Dear colleague,

The depth rule for substrate hot electrons assumes that an electron begins its last free flight at rest. Here I drop that assumption and work out how it changes the injected fraction, and the mean free path you would extract from a body-bias sweep.

Let x be the depth below the oxide interface, q the elementary charge and ψ > 0 the total band bending. Take the depletion approximation, with uniform acceptor density N, permittivity ε_s and a channel of zero thickness. Poisson's equation gives the potential ψ(1 − x/W)² relative to the bulk, with W = √(2ε_sψ/(qN)). The field has magnitude F(x) = 2ψ(W − x)/W², and an electron flying from x to the interface gains the energy

G(x) = qψ[1 − (1 − x/W)²].

In my transport model electrons enter at x = W and move in one dimension toward the interface. They collide with probability 1/λ per unit length, whatever their energy. Entry and each collision start a new flight, with a kinetic energy E that is independent of the past and of x. An electron is injected if it arrives with at least the fixed barrier energy φ_b, so its last flight must satisfy

E + G(x) ≥ φ_b.  (1)

The assumption enters here, as E = 0. For qψ ≥ φ_b the flight must then start at or below the depth

d = W[1 − √(1 − φ_b/(qψ))].

The injected fraction of the arriving electrons is the probability of crossing this last stretch without a collision, P₀ = exp(−d/λ). For qψ < φ_b it is zero.

Now give E the distribution exp(−E/kT)/kT, with k Boltzmann's constant and T a starting temperature. This is the distribution of the energy of normal motion in the flux that a Maxwellian gas sends through a plane. Take qψ > φ_b, and write L = W − d and F_d = F(d). Solving (1) for the least starting depth gives

D(E) = W − L√(1 + 2E/(qF_d L))

for E ≤ φ_b, and D = 0 for larger E. Averaging exp(−D/λ) over E gives the injected fraction P = RP₀, where

R = ∫₀^∞ exp[(d − D(E))/λ − E/kT] dE/kT.  (2)

Expanding the square root,

d − D = E/(qF_d) − E²/[2(qF_d)²L] + …

The first term is the distance over which the field at depth d would have supplied the energy E. Keeping this term in (2), for all E, leaves a plain exponential integral:

R ≈ 1/(1 − a) = 1 + a + …,  a = kT/(qF_d λ) < 1.  (3)

The first correction is therefore the relative increase a. It compares kT with the energy gained over one mean free path, rather than with the barrier. To first order it is equivalent to shortening d by kT/(qF_d), or to lowering φ_b by kT.

Since √(1 + 2z) ≤ 1 + z for z ≥ 0, we have d − D ≤ E/(qF_d), an inequality that persists above φ_b, where D stays zero. Thus 1/(1 − a) is an upper bound on R. To find how far R lies below it, put y = E/(qF_d λ) and expand exp[(d − D)/λ] as exp(y)[1 − λy²/(2L)]. For (1 − a)φ_b ≫ kT and (λ/L)a² ≪ (1 − a)², this form may be integrated over all E, which gives, to first order in λ/L,

R ≈ 1/(1 − a) − (λ/L)a²/(1 − a)³.  (4)

The starting energy also removes the sharp threshold. For qψ < φ_b, condition (1) can be met by electrons with E > φ_b − qψ. Then P is positive, though no larger than their share, exp[−(φ_b − qψ)/kT].

Take your n-channel transistor with 10¹⁶ cm⁻³ of boron, fully ionised, the channel grounded and the body at −10 V. I assume a relative permittivity of 12, a band bending of 0.8 V at zero body bias, φ_b = 3 eV, λ = 10 nm and T = 300 K, so the numbers below belong to this model. Adding the reverse bias gives ψ = 10.8 V, and then

W = 1.20 μm,
d = 180 nm,
F_d = 153 kV/cm,
qF_d λ = 0.153 eV,
P₀ = 1.6 × 10⁻⁸.

The effective depth shortens by 1.69 nm, which is 0.94 percent of d. Measured against λ, that shift is a = 0.169. Equation (3) gives R = 1.2027, the second term of (4) subtracts 4.9 × 10⁻⁴, and numerical integration of (2) gives 1.2022. Dropping the start from rest thus raises the injection by 20 percent.

If collisions leave more energy behind, the correction grows. At an assumed starting temperature of 900 K, (3) gives R = 2.02 and (2) gives 2.00. Equation (3) diverges as T approaches 1780 K, where a = 1, whereas (2) stays finite, since D ≥ 0 gives R ≤ exp(d/λ).

The curve from (2) follows the straight line from (3) closely up to about 900 K, then bends away and stays positive where the line crosses zero at 1780 K. Both show 1/R against the starting temperature, for your transistor with the body at −10 V, φ_b = 3 eV and λ = 10 nm. The zero of the line 1 − a is the divergence of (3), beyond which only (2) applies.

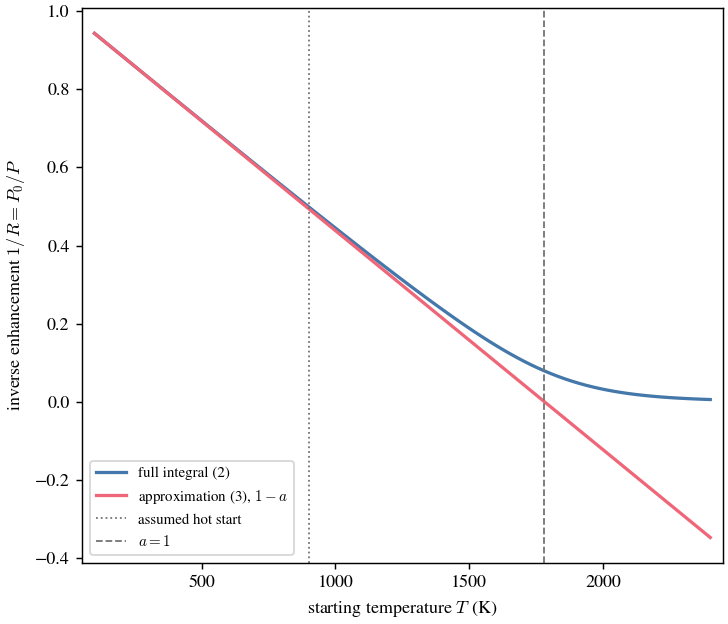

Finally, suppose you sweep the body bias at fixed N, φ_b, λ and T, and read λ from the slope of ln P against d. With κ = q²N/(2ε_s) we have qψ = κW² and φ_b = κ(2Wd − d²). Writing F_s = F(0), it follows that

qF_d = φ_b/d − κd,  qF_s = φ_b/d + κd.

Hence ∂F_d/∂d = −F_s/d and ∂a/∂d = aF_s/(F_d d). With (3), ln P = −d/λ − ln(1 − a), so

−∂(ln P)/∂d = (1 − s)/λ,  s = [a/(1 − a)](F_s/F_d)(λ/d).

At 300 K and your bias, s = 0.0133. Reading the slope with the rule for a start from rest, you would obtain λ/(1 − s) = 10.13 nm, an overestimate of 1.3 percent.